# Frequency dispersion of capacitance from a deep donor

A deep donor can give a metal–semiconductor junction two different capacitances at the same dc bias. The charge that answers the ac signal sits at two depths, and one of the two responses needs electron capture and emission. This guide derives both limits and the transition between them. Pause at each **Predict** and commit to an answer before reading on.

## 1. Premises and conventions

The metal occupies $x<0$ and a uniform n-type semiconductor of permittivity $\varepsilon$ occupies $x>0$. The elementary charge is $q>0$. Capacitances are per unit area.

- **Shallow donors**, density $N_D$, are all ionised.
- **Deep donors**, density $N_T$, have one level $E_T$. They are neutral when filled and carry charge $+q$ when empty. $E_T$ denotes the energy at which the equilibrium filling is one half, so any degeneracy factor is contained in it.
- **Bulk filling.** In the neutral bulk the deep level lies below the Fermi level by
$$\Delta = E_F-E_T>0,$$
and the deep donors there are taken as filled.
- **Depletion approximation.** Free carriers contribute no charge for $0<x<W$, and the semiconductor is neutral for $x>W$.
- **Flat Fermi level.** Under bias, $E_F$ means the electron quasi-Fermi level of the bulk, continued flat to the place where the deep level crosses it. Closer to the metal the deep donors are empty. Hole processes are left out.
- **Blocking contact.** No conduction current crosses $x=0$, and the barrier height does not depend on bias.

Let $U(x)$ be the upward shift of the conduction-band edge relative to the bulk. The total band bending in volts is
$$V_b=\frac{U(0)}{q}=V_{bi}+V_R,$$
with built-in voltage $V_{bi}$ and reverse bias $V_R>0$. If $Q$ is the positive charge per area in the semiconductor, the differential capacitance is $C=dQ/dV_R=dQ/dV_b$.

## 2. Where does the deep level cross the Fermi level?

The electron energy is $-q$ times the electrostatic potential, so Poisson's equation becomes
$$U''(x)=\frac{q\,\rho(x)}{\varepsilon},\qquad U(W)=U'(W)=0 .$$

**Predict.** Moving from the bulk towards the metal, which donors supply the charge just inside $x=W$?

The band bending starts from zero at $W$, while the deep level needs an upward shift $\Delta$ to reach $E_F$. Next to the edge the deep donors are therefore still filled, and $\rho=qN_D$. Two integrations from $W$ give
$$U(x)=\frac{q^2N_D}{2\varepsilon}(W-x)^2 .$$

The crossing is at the depth $x_T$ where $U(x_T)=\Delta$. Hence
$$x_T=W-L,\qquad L=\sqrt{\frac{2\varepsilon\,(E_F-E_T)}{q^2N_D}} .$$

Two features matter later. $L$ contains $N_D$ but not $N_T$, because no ionised deep donor lies between $x_T$ and $W$. It also contains no bias: in a quasi-static change the crossing and the depletion edge move by equal distances. The crossing lies inside the semiconductor if $W>L$, which is the same as $qV_b>\Delta$.

The charge density is now known:
$$\rho=\begin{cases}q(N_D+N_T), & 0<x<x_T\\ qN_D, & x_T<x<W\\ 0, & x>W.\end{cases}$$

## 3. Charge and band bending

Integrating the density gives
$$Q=q\left[N_DW+N_Tx_T\right].$$

For the voltage, multiply Poisson's equation by $x$ and integrate by parts:
$$\int_0^W xU''\,dx=\left[xU'\right]_0^W-\int_0^W U'\,dx=U(0).$$
The boundary term vanishes because $U'(W)=0$, and the last step uses $U(W)=0$. Thus
$$V_b=\frac1\varepsilon\int_0^W x\,\rho(x)\,dx=\frac{q}{2\varepsilon}\left[N_DW^2+N_Tx_T^2\right].$$

This first-moment formula has a useful reading: an added sheet of charge $s$ at depth $x$ raises the band bending by $xs/\varepsilon$.

## 4. Low frequency: the deep donors follow

**Predict.** The bias rises slowly and $W$ grows by $\delta W$. At which depths does new charge appear?

It appears at both depths. At $W$ the newly exposed shallow donors add $qN_D\,\delta W$. At $x_T$ the crossing also advances by $\delta W$, and newly emptied deep donors add $qN_T\,\delta W$. With $x_T=W-L$ and constant $L$,
$$\frac{dQ}{dW}=q(N_D+N_T),\qquad
\frac{dV_b}{dW}=\frac q\varepsilon\left[N_DW+N_T(W-L)\right].$$

Dividing the two derivatives gives
$$\boxed{C_{\rm lf}=\frac{\varepsilon\,(N_D+N_T)}{N_DW+N_T(W-L)}}$$

This is $\varepsilon$ divided by the mean depth of the added charge, with weights $N_D$ at $W$ and $N_T$ at $W-L$.

## 5. High frequency: the deep donors are frozen

Now the dc bias has been held until the deep donors have settled, and a small ac signal is added that is too fast for them. Their dc charge stays in place.

**Predict.** Does that frozen charge appear in the differential capacitance at fixed $W$?

Hold $x_T$ at its dc value and vary $W$ alone:
$$\frac{dQ}{dW}=qN_D,\qquad \frac{dV_b}{dW}=\frac{qN_DW}{\varepsilon}.$$
The frozen charge has dropped out of both derivatives, so
$$\boxed{C_{\rm hf}=\frac{\varepsilon}{W}}$$

The deep donors still help to set $W$ through the dc band bending. Comparing the two results at the same dc bias,
$$\frac{C_{\rm lf}}{C_{\rm hf}}-1=\frac{N_TL}{N_DW+N_T(W-L)}>0 .$$

The low-frequency capacitance is the larger one because part of its added charge lies closer to the metal. The difference vanishes for $N_T\to0$, where no deep charge responds, and for $L\to0$, where both responses lie at the same depth. It also falls as reverse bias increases $W$.

## 6. What decides between "slow" and "fast"?

Let $f$ be the filled fraction of the deep donors, $n$ the free-electron density, $c_n$ the capture coefficient and $e_n$ the emission rate. With $c_n$ and $e_n$ independent of position,
$$\frac{df}{dt}=c_nn(1-f)-e_nf .$$

The steady state is $f=c_nn/(c_nn+e_n)$, which also gives $c_nn+e_n=e_n/(1-f)$. The free electrons are assumed to follow the signal and to obey Boltzmann statistics, $n\propto e^{-U/kT}$. A small shift $\delta U\ll kT$ then changes $n$ by $\delta n=-n\,\delta U/kT$.

For a time dependence $e^{i\omega t}$, the linearised rate equation is
$$i\omega\,\delta f=c_n(1-f)\,\delta n-(c_nn+e_n)\,\delta f .$$
Solving for $\delta f$,
$$\delta f=-\frac{f(1-f)}{1+i\omega(1-f)/e_n}\,\frac{\delta U}{kT}.$$

The factor $f(1-f)$ confines the response to the neighbourhood of $x_T$. There the slope has magnitude $|U'|=q^2N_DL/\varepsilon=2\Delta/L$, so the energy changes by $kT$ over the distance
$$\lambda=\frac{kT}{|U'(x_T)|}=\frac{kT}{2\Delta}\,L .$$

The sharp-crossing premise is $\lambda\ll L$, $\lambda\ll x_T$ and $N_T\lambda\ll N_DL$. The last condition lets $U'$ and $\delta U$ be treated as constant across the responding layer, despite the deep charge inside it.

**Predict.** If the depletion edge moves by $\delta W$, what is $\delta U$ at the fixed position $x_T$?

Differentiating the parabola of Section 2 with respect to $W$ gives $\delta U=q^2N_DL\,\delta W/\varepsilon$. Therefore $\delta U/|U'|=\delta W$.

The added deep charge per area is $s=-qN_T\int\delta f\,dx$. Across the layer $df/dx=f(1-f)|U'|/kT$, which turns the integral over position into one over $f$. With $z=1-f$,
$$s=qN_T\,\delta W\;g(\omega),\qquad g(\omega)=\int_0^1\frac{dz}{1+i\omega z/e_n}.$$

Writing $y=\omega/e_n$ and separating real and imaginary parts,
$$g=\frac{\arctan y}{y}-i\,\frac{\ln(1+y^2)}{2y}.$$

So $g\to1$ for $\omega\ll e_n$, and $g\to0$ for $\omega\gg e_n$. The emission rate decides which limit applies.

**Predict.** How must the low-frequency formula change when the deep charge responds with the factor $g$?

The added charge is $q(N_D+gN_T)\,\delta W$. By the first-moment formula, the added bending is $(q/\varepsilon)[N_DW+gN_T(W-L)]\,\delta W$. Their ratio is the complex capacitance
$$\tilde C(\omega)=\frac{\varepsilon\,[N_D+g(\omega)N_T]}{N_DW+g(\omega)N_T(W-L)} .$$

It becomes $C_{\rm lf}$ for $g=1$ and $C_{\rm hf}$ for $g=0$. Because the contact is blocking, the current is $i\omega$ times the added charge, and the admittance per area is $i\omega\tilde C$. The parallel capacitance is $\operatorname{Re}\tilde C$, while $-\omega\operatorname{Im}\tilde C$ is a conductance caused by the delayed exchange of electrons.

## 7. From bias to depletion width

The formulas so far contain $W$. To reach it from the bias, insert $x_T=W-L$ into the band bending:
$$(N_D+N_T)W^2-2N_TLW+N_TL^2-\frac{2\varepsilon V_b}{q}=0 .$$

**Predict.** Which root is physical?

The combination $(N_D+N_T)W-N_TL=N_DW+N_Tx_T$ is positive, which selects the plus sign:
$$W=\frac{N_TL+\sqrt{(N_D+N_T)\,2\varepsilon V_b/q-N_DN_TL^2}}{N_D+N_T}.$$

The square root equals the denominator of $C_{\rm lf}$. Replacing $L^2$ by its definition then gives
$$\frac1{C_{\rm lf}^2}=\frac{2}{q\varepsilon(N_D+N_T)}\left[V_b-\frac{N_T}{N_D+N_T}\frac{\Delta}{q}\right],\qquad qV_b>\Delta .$$

A plot of $1/C_{\rm lf}^2$ against reverse bias is thus a straight line. Its slope contains the sum of both donor densities, and its extrapolated zero lies at a band bending of $N_T\Delta/[q(N_D+N_T)]$ instead of at zero.

## 8. Numerical illustration: Au on Se-doped n-Si

Take an Au contact on n-Si at 300 K under a reverse bias of 2 V. The relative permittivity of Si is 11.7 (300 K, compiled by the Ioffe Institute). The model assigns to Se one deep donor level with one charge transition. Its assumed parameters are:

| Assumed parameter | Value |
|---|---:|
| Shallow donor density $N_D$ | 10¹⁶ cm⁻³ |
| Deep donor density $N_T$ | 5 × 10¹⁵ cm⁻³ |
| Bulk separation $\Delta=E_F-E_T$ | 0.25 eV |
| Built-in voltage $V_{bi}$ | 0.6 V |

The Au enters through the built-in voltage. The total band bending is $V_b=$ 2.60 V, and $qV_b$ exceeds $\Delta$, so the crossing exists.

**Predict.** Which lengths must be found before either capacitance can be evaluated?

First comes $L$, which needs no bias, and then $W$ from the quadratic:

- $L=$ 180 nm
- $W=$ 526 nm
- $x_T=W-L=$ 346 nm

The crossing has the thermal length $\lambda=$ 9.30 nm. The ratios $\lambda/L$, $\lambda/x_T$ and $N_T\lambda/(N_DL)$ are each below one tenth. In the bulk, the empty fraction of the deep donors is 6.3 × 10⁻⁵, in line with the premise of filled levels.

The capacitances at this one dc bias are:

| Signal frequency | Parallel capacitance (nF/cm²) |
|---|---:|
| $\omega\ll e_n$: deep donors follow | 22.2 |
| $\omega=e_n$: partial response | 21.9 |
| $\omega\gg e_n$: deep donors frozen | 19.7 |

In this model the low-frequency capacitance exceeds the high-frequency one by 12.9 percent. The straight line of $1/C_{\rm lf}^2$ extrapolates to zero at a band bending of 0.0833 V.

The parallel capacitance $\operatorname{Re}\tilde C$ is plotted against $\omega/e_n$ at a fixed reverse bias of 2 V, with the donor densities, $\Delta$ and $V_{bi}$ from the table of assumed parameters. It falls from $C_{\rm lf}$ to $C_{\rm hf}$, and most of the drop lies above $\omega=e_n$.

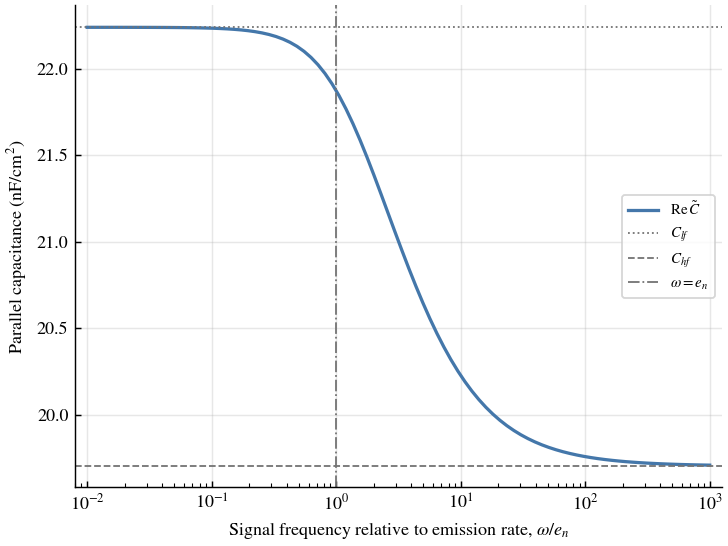

